# Apparent activation energy of an entropy-driven silicide nucleation

## Statement

Let a silicide nucleate by an endothermic reaction that becomes favourable above an equilibrium temperature $T_c$. If the driving force is proportional to $T-T_c$, the nucleation barrier has the form

$$B(T)=\frac{b}{(T-T_c)^2},\qquad T>T_c,$$

with a constant $b>0$. If the nucleation rate is

$$J=J_0\exp\!\left[-\frac{Q+B(T)}{kT}\right]$$

with constant $J_0$ and $Q$, its apparent activation energy at temperature $T$ is

$$\boxed{E_a(T)=Q+B+\frac{2TB}{T-T_c}}$$

This energy exceeds $Q+3B$ at every $T>T_c$, and the ratio $E_a/(Q+B)$ grows without bound as $T$ approaches $T_c$ from above.

## Conventions and premises

The apparent activation energy is the negative local slope of the natural logarithm of the rate against $1/(kT)$:

$$E_a=-\frac{d\ln (J/J_0)}{d(1/kT)}=kT^2\,\frac{d\ln (J/J_0)}{dT}.$$

The two forms agree because $d(1/kT)=-dT/(kT^2)$. Here $k$ is the Boltzmann constant, $T$ is the absolute temperature, and energies are counted per nucleus or per atomic event.

The premises are these.

1. The reaction has the stoichiometry $\mathrm{NiSi}+\mathrm{Si}\rightarrow\mathrm{NiSi_2}$. Per unit volume of disilicide formed, it absorbs the enthalpy $h_v>0$ and raises the entropy by $s>0$. Both are independent of temperature.
2. A nucleus keeps a fixed shape and has one size parameter $r$. Its volume is $\omega r^3$ and its net interfacial energy is $\eta r^2$, with positive constants $\omega$ and $\eta$. There is no strain energy.
3. The atomic step that lets a nucleus grow has a constant activation energy $Q>0$. The nucleation is steady, and the prefactor $J_0$ is constant.

## Proof

### Step 1: the driving force

The Gibbs energy change per unit volume of disilicide is $h_v-Ts$. It vanishes at $T_c=h_v/s$. The driving force $g$ is the Gibbs energy released per unit volume, hence

$$g=Ts-h_v=s\,(T-T_c).$$

It is positive for $T>T_c$, which is the range considered from here on.

### Step 2: the barrier

The work of forming a nucleus of size $r$ is the interfacial cost less the energy released in its volume:

$$W(r)=\eta r^2-\omega g r^3.$$

Its derivative is

$$W'(r)=r\,(2\eta-3\omega g r).$$

For $r>0$ this is positive below, and negative above, the critical size

$$r^*=\frac{2\eta}{3\omega g}.$$

The work therefore has its maximum at $r^*$. Since $\omega g r^*=2\eta/3$, the height of the maximum is

$$B=W(r^*)=r^{*2}\left(\eta-\frac{2\eta}{3}\right)=\frac{\eta r^{*2}}{3}=\frac{4\eta^3}{27\,\omega^2g^2}.$$

Inserting $g=s(T-T_c)$ gives

$$B=\frac{b}{(T-T_c)^2},\qquad b=\frac{4\eta^3}{27\,\omega^2s^2}.$$

For a sphere with interfacial energy $\sigma$ per unit area, $\eta=4\pi\sigma$ and $\omega=4\pi/3$, so that

$$b=\frac{16\pi\sigma^3}{3s^2}.$$

### Step 3: the slope of the rate

The logarithm of the rate is

$$\ln\frac{J}{J_0}=-\frac{Q+B(T)}{kT}.$$

Both the denominator and the barrier depend on temperature. The product rule gives

$$\frac{d}{dT}\ln\frac{J}{J_0}=\frac{Q+B}{kT^2}-\frac{1}{kT}\frac{dB}{dT}.$$

Multiplication by $kT^2$ yields

$$E_a=Q+B-T\frac{dB}{dT}.$$

The barrier falls on heating:

$$\frac{dB}{dT}=-\frac{2b}{(T-T_c)^3}=-\frac{2B}{T-T_c}.$$

Substitution gives the stated result,

$$E_a=Q+B+\frac{2TB}{T-T_c}.$$

### Step 4: the size of the excess

Because $T_c>0$, the factor $2T/(T-T_c)$ is larger than 2 for every $T>T_c$. Hence $E_a>Q+3B$. Division of the result by $Q+B$ gives

$$\frac{E_a}{Q+B}=1+\frac{2T}{T-T_c}\,\frac{B}{Q+B}.$$

As $T\to T_c$ from above, $B\to\infty$ and $B/(Q+B)\to1$, while $2T/(T-T_c)\to\infty$. The ratio is therefore unbounded, which completes the proof.

## What the extra energy is

The volume of the critical nucleus is

$$v^*=\omega r^{*3}=\frac{8\eta^3}{27\,\omega^2g^3}=\frac{2B}{g}.$$

With $g=s(T-T_c)$ this becomes

$$s\,v^*=\frac{2B}{T-T_c}=-\frac{dB}{dT}.$$

The extra term in $E_a$ is thus $T s v^*$: the temperature times the entropy gained in forming the critical nucleus. The barrier itself is $B=\eta r^{*2}-s(T-T_c)v^*$. Adding $Tsv^*$ and using $h_v=sT_c$ gives

$$E_a=Q+\eta r^{*2}+h_v v^*.$$

The slope therefore measures an enthalpy. It contains the interfacial energy of the critical nucleus and the heat absorbed in making its volume. The barrier $B$ is a Gibbs energy, in which the entropy term offsets that heat.

The same entropy appears in the intercept. Write the tangent to the Arrhenius plot at $T$ as a rate law with constant energy $E_a$ and constant prefactor $J_a$. Matching the rate at $T$ requires

$$\ln\frac{J_a}{J_0}=\frac{E_a-(Q+B)}{kT}=\frac{2B}{k(T-T_c)}.$$

A large apparent energy is accompanied by a large apparent prefactor. The actual rate at $T$ is still set by $Q+B$ and $J_0$.

## Slope between two temperatures

Differentiating the result, with $dB/dT=-2B/(T-T_c)$, gives

$$\frac{dE_a}{dT}=-\frac{2B}{T-T_c}+\frac{2B}{T-T_c}-\frac{4TB}{(T-T_c)^2}-\frac{2TB}{(T-T_c)^2}=-\frac{6TB}{(T-T_c)^2}.$$

The apparent energy decreases on heating, so the Arrhenius plot is curved. For two temperatures $T_1<T_2$ with barriers $B_1$ and $B_2$, the negative slope of the chord is

$$\bar E=\frac{(Q+B_2)/T_2-(Q+B_1)/T_1}{1/T_2-1/T_1}=Q+\frac{T_2B_1-T_1B_2}{T_2-T_1}.$$

The second form follows on multiplying numerator and denominator by $T_1T_2$. By the mean value theorem, $\bar E$ equals $E_a$ at some temperature between $T_1$ and $T_2$. Since $E_a$ decreases, $E_a(T_2)<\bar E<E_a(T_1)$.

If $Q$ and $T_c$ are known, the local result can be solved for the barrier:

$$B=(E_a-Q)\,\frac{T-T_c}{3T-T_c}.$$

Reading $E_a-Q$ as the barrier would overestimate it by the factor $(3T-T_c)/(T-T_c)$.

## Numerical illustration

Take a model of the reaction $\mathrm{NiSi}+\mathrm{Si}\rightarrow\mathrm{NiSi_2}$ at 200 K above $T_c$, with spherical nuclei. The assumed parameters are

- equilibrium temperature $T_c$ = 900 K;
- reaction entropy $s$ = 4 × 10⁵ J/(m³ K);
- effective interfacial energy $\sigma$ = 0.05 J/m²;
- activation energy of the atomic step $Q$ = 1.5 eV.

The results below belong to this model.

The temperature is $T$ = 1100 K. The driving force is $g=s(T-T_c)$ = 8.00 × 10⁷ J/m³, and the critical radius is $r^*=2\sigma/g$ = 1.25 nm. The energies follow from the formulas above:

| Quantity | Value in eV |
|---|---|
| Barrier $B=16\pi\sigma^3/(3g^2)$ | 2.04 |
| Sum $Q+B$ | 3.54 |
| Extra term $2TB/(T-T_c)$ | 22.5 |
| Apparent activation energy $E_a$ | 26.0 |

The apparent energy is 7.34 times $Q+B$. Its enthalpy form gives the same total: $Q$, plus 6.13 eV of interfacial energy, plus 18.4 eV of absorbed heat. Taking $E_a-Q$ for the barrier would overestimate $B$ by a factor of 12. The apparent prefactor exceeds $J_0$ by a factor whose common logarithm is 103.

$T-T_c$ is varied in the figure, which shows $E_a$, its lower bound $Q+3B$ and the sum $Q+B$ on a logarithmic energy scale, with $T_c$ = 900 K, $s$ = 4 × 10⁵ J/(m³ K), $\sigma$ = 0.05 J/m² and $Q$ = 1.5 eV held fixed. The apparent energy stays above the bound throughout, and its ratio to $Q+B$ grows as the temperature approaches $T_c$.

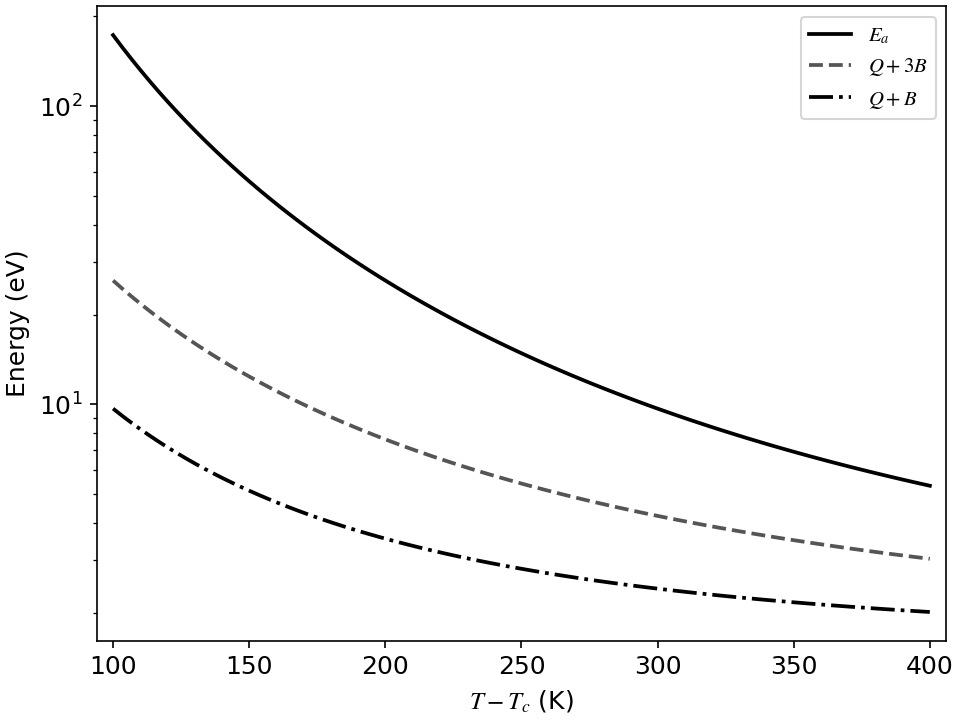

Now raise the temperature by 10 K, to 1110 K. The barrier drops to 1.85 eV, and the nucleation rate rises by a factor of 10.2. With the energy held at its initial value $Q+B$, the same heating would raise the rate by a factor of 1.40. The chord between the two temperatures gives $\bar E$ = 24.4 eV, which lies between the local values 22.9 eV at the higher temperature and 26.0 eV at the lower one.